In the Tersoff potential, the attraction in each bond is multiplied by a bond order $b=[1+(\beta\zeta)^n]^{-1/(2n)}$, where $\zeta$ sums the angle-weighted contributions of the competing bonds at the same atom. To isolate the role of $\beta$, we varied it alone, keeping all other parameters at values close to those of silicon, and relaxed the bond length of each structure.

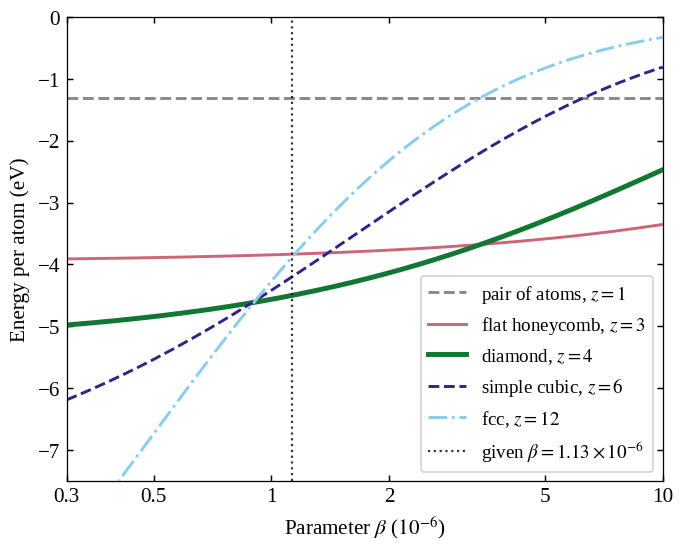

**Figure 1.** Energy per atom against $\beta$ (logarithmic axis) for five ideal structures with $z$ equal nearest-neighbour bonds per atom, calculated with the Tersoff potential. Only nearest-neighbour bonds are counted. The dotted line marks the $\beta$ of the unmodified parameter set.

The lower envelope of the curves in Fig. 1 passes from fcc to diamond to the flat honeycomb as $\beta$ increases; simple cubic is never lowest. The given $\beta$ lies close to the left edge of the diamond window: reducing it by about 20% already makes fcc the more stable, whereas the crossing of the green and salmon curves leaves far more room on the other side.

The pair of atoms has no competing bonds, so its level (−1.32 eV) is one atom's half-share of an unweakened bond. Dividing each energy at the dotted line by $z$ such half-shares shows that a diamond bond retains about 85% of its full strength, an fcc bond only about 25%. Twelve bonds thus yield less than four. The loss is steep because $b$ weakens only the attraction and leaves the repulsion at full strength. Lengthening the bond recovers part of the loss, but even at the relaxed length the energy per bond scales as $b^{\lambda/(\lambda-\mu)}\approx b^{3.3}$, with $\lambda$ and $\mu$ the decay constants of repulsion and attraction.

Nor does $\beta$ penalise coordination alone. Each fcc bond has 11 competitors against 3 in diamond, a ratio of 3.7, yet $\zeta$ is 24 times larger. The remaining factor of 6.5 comes from the bond angles, so $\beta$ sets the cost of crowding and of unfavourable angles together.

The calculation behind this needed 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
